Two coupled energy levels share particles that do not interact with each other. They start in thermal equilibrium; then the energy of level 1 is suddenly switched to a new value $e_1$, while level 2 keeps its energy $e_2$. The calculated current into level 1 then oscillates as $\sin(\omega t)$, with

$$\hbar\omega=\sqrt{(e_1-e_2)^2+4v^2},$$

where $v$ is the coupling strength and $\hbar$ the reduced Planck constant. The map shows this current for many choices of $e_1$.

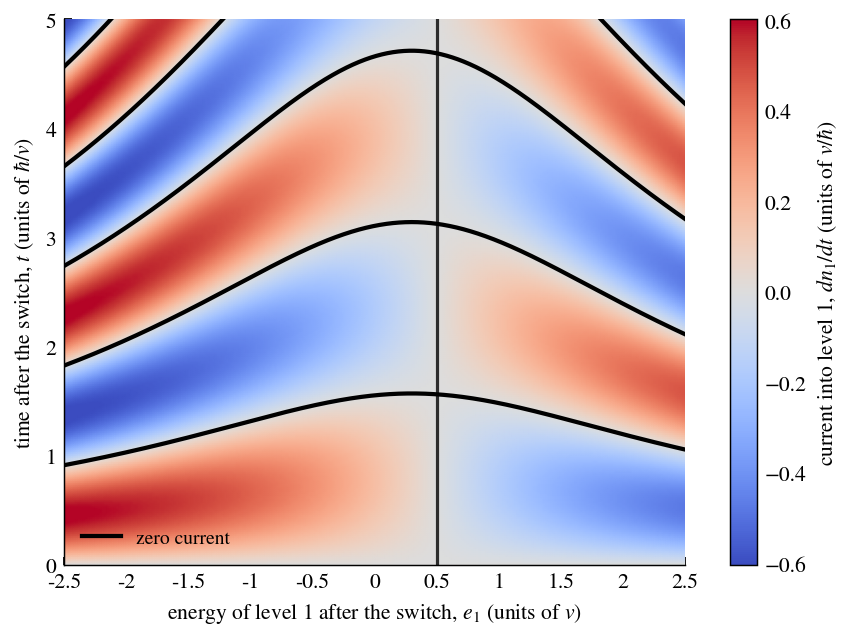

**Exercise**

(a) Neither axis shows $e_2$. Determine it from the third black curve from the bottom, and use the curve's width to check the formula.

(b) Along the thin vertical line the current is zero at all times. Which property of the system before the switch does this line reveal?

**Solution**

(a) The formula contains only the square of $e_1-e_2$. Equal steps to either side of $e_2$ therefore give the same frequency, so each black curve is mirror-symmetric about $e_1=e_2$. The top is flat and hard to locate, but the steep flanks can be read well. At $t=4\,\hbar/v$ the third curve has its flanks at about $-0.95\,v$ and $1.55\,v$. Their midpoint is

$$e_2\approx\frac{-0.95+1.55}{2}\,v=0.30\,v.$$

For the check, each flank lies $1.25\,v$ from the midpoint, so

$$\hbar\omega\approx\sqrt{1.25^2+4}\,v\approx2.36\,v.$$

The third zero after the start comes when $\omega t=3\pi$, hence $t\approx9.42/2.36\approx4.0$ in units of $\hbar/v$. This is the height at which we read the flanks. Cutting the second curve at $t=2.5\,\hbar/v$ gives a new pair of flanks with the same midpoint.

(b) It reveals the original energy of level 1. If the "new" energy equals the old one, nothing has been switched: the system stays in equilibrium and no net current flows. The line's position on the horizontal axis gives this energy. It lies to the right of the symmetry axis, so level 1 started above level 2.